# Flop and word times from the strong scaling of 2.5D matrix multiplication

## Problem

A model gate oxide has 8000 atoms with an assumed 24 orthonormal basis functions each. Its density matrix $P$, stored dense, has order $n=$ 1.92 × 10⁵. Each purification step $P\leftarrow3P^2-2P^3$ takes two matrix products. Each of $p$ processors holds $M=$ 4.32 × 10⁸ words (matrix elements), buffers aside.

These times per product are made up for the exercise, with independent relative standard errors $\varepsilon=$ 1 %.

| Replicas $c$ | Processors $p$ | Time $T_c$ (s) |
|---|---|---|
| 1 | 256 | 62.7 |
| 4 | 1024 | 16.8 |
| 8 | 2048 | 9.04 |

Infer the time per flop $\gamma$ and per word $\beta$, and predict the time at the end of the scaling range.

## Cost model

Assume that a message of $w$ words takes $\alpha+\beta w$, that processors send and receive simultaneously without contention, and that communication does not overlap arithmetic.

To form $C=AB$, use a $q\times q\times c$ grid with $q=\sqrt{p/c}$ and $c$ a power of two dividing $q$. Blocks have order $b=n/q$. One layer broadcasts $A$ and $B$ to the others. At step $s=0,\dots,q/c-1$, processor $(i,j,l)$, indexed from zero, receives $A_{ik}$ and $B_{kj}$ with $k=(i+j+lq/c+s)\bmod q$ and accumulates their product. Every $k$ occurs once per $(i,j)$, so summing over layers gives $C$.

Each step costs $2b^3$ flops and two messages of $b^2$ words. The two broadcasts (scatter, all-gather) and the sum (reduce-scatter, gather) make six phases, each with $\log_2c$ messages totalling $b^2/2+\dots+b^2/c=(1-1/c)b^2$ words. Along the critical path, the block-product flops, words and messages are

$$F=\frac{2n^3}{p},\qquad W=\frac{2n^2}{\sqrt{cp}}+\frac{6(c-1)n^2}{p},\qquad S=2\sqrt{\frac{p}{c^3}}+6\log_2c.$$

Three blocks occupy $3cn^2/p$ words, so $p\ge p_{\min}=3n^2/M=$ 256. Filling the memory sets $c=p/p_{\min}$ and fixes $q=\sqrt{p_{\min}}=$ 16. Each layer needs at least one step, so $c\le q$, equivalently $c\le p^{1/3}$ or $p\le p_{\min}^{3/2}=$ 4096.

In this range $S\le$ 32. With an assumed latency $\alpha\le$ 0.01 ms, $\alpha S$ is at most 0.32 ms, under a hundredth of the smallest timing error, and we drop it. Then $T_c=\gamma F+\beta W$ gives

$$y_c\equiv cT_c=t_f+t_w\left[1+\frac{3(c-1)}{q}\right],\qquad t_f=\frac{2\gamma n^3}{q^2},\quad t_w=\frac{2\beta n^2}{q}.$$

Perfect strong scaling means constant $y_c$. The flop time and the time for stepwise block transfers fall as $1/p$. Broadcasts and summation multiply the bandwidth time by the bracket, which stays below 4.

## Inversion and errors

The bracket's dependence on $c$ separates $\beta$ from $\gamma$. Using $c=1$ and $c=8$, with $r=21/q$,

$$t_w=\frac{y_8-y_1}{r},\qquad t_f=\frac{(1+r)y_1-y_8}{r}.$$

Thus $t_w=$ 7.33 s and $t_f=$ 55.4 s.

Both are linear in the data. For independent errors, $a_1y_1+a_8y_8$ has variance $\varepsilon^2(a_1^2y_1^2+a_8^2y_8^2)$, so

$$\frac{\sigma_\beta}{\beta}=\varepsilon\frac{\sqrt{y_1^2+y_8^2}}{y_8-y_1},\qquad \frac{\sigma_\gamma}{\gamma}=\varepsilon\frac{\sqrt{(1+r)^2y_1^2+y_8^2}}{(1+r)y_1-y_8}.$$

The model's parameters are

- $\gamma=$ 1.001 ± 0.022 ps per flop (2.2 %),
- $\beta=$ 1.59 ± 0.16 ns per word (9.9 %).

The closer the scaling is to perfect, the smaller $y_8-y_1$ and the larger the relative error of $\beta$.

## Check and prediction

Since $y_c$ is linear in $c$, setting $u=(c-1)/7$ gives

$$T_c=\frac{(1-u)y_1+uy_8}{c},\qquad \sigma_{T_c}=\frac{\varepsilon}{c}\sqrt{(1-u)^2y_1^2+u^2y_8^2}.$$

For $c=4$ this yields 16.71 ± 0.12 s, within one standard error of the unused reading, 16.8 s.

At the end of the range, $c=16$, a product takes 5.21 ± 0.11 s. The parallel efficiency there is $E=y_1/y_{16}$. To first order, $\delta\ln E=(uy_8/y_{16})(\delta\ln y_1-\delta\ln y_8)$, so $\sigma_E/E=\sqrt2\,\varepsilon uy_8/y_{16}$ and $E=$ 75 ± 2 %.

The plot below shows the readings and the model for $y_c=cT_c$ at fixed $n$ and $M$, drawn as a continuous line although $c$ takes only powers of two. Broadcasts and summation raise $y_c$ from the perfect-scaling value $y_1=$ 62.7 s, which lies $t_w$ above the flop time $t_f$, to $y_{16}=$ 83.3 s. The reading at $c=4$ lies within one standard error of the line, and that error grows as the line is extrapolated beyond $c=8$.

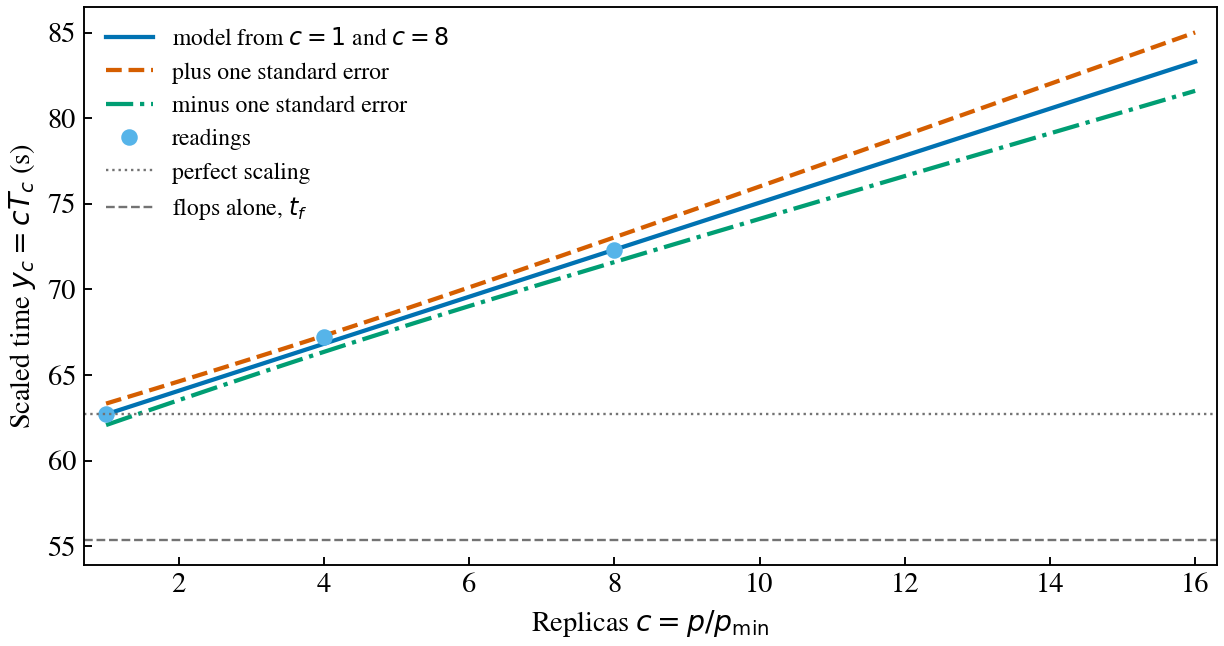

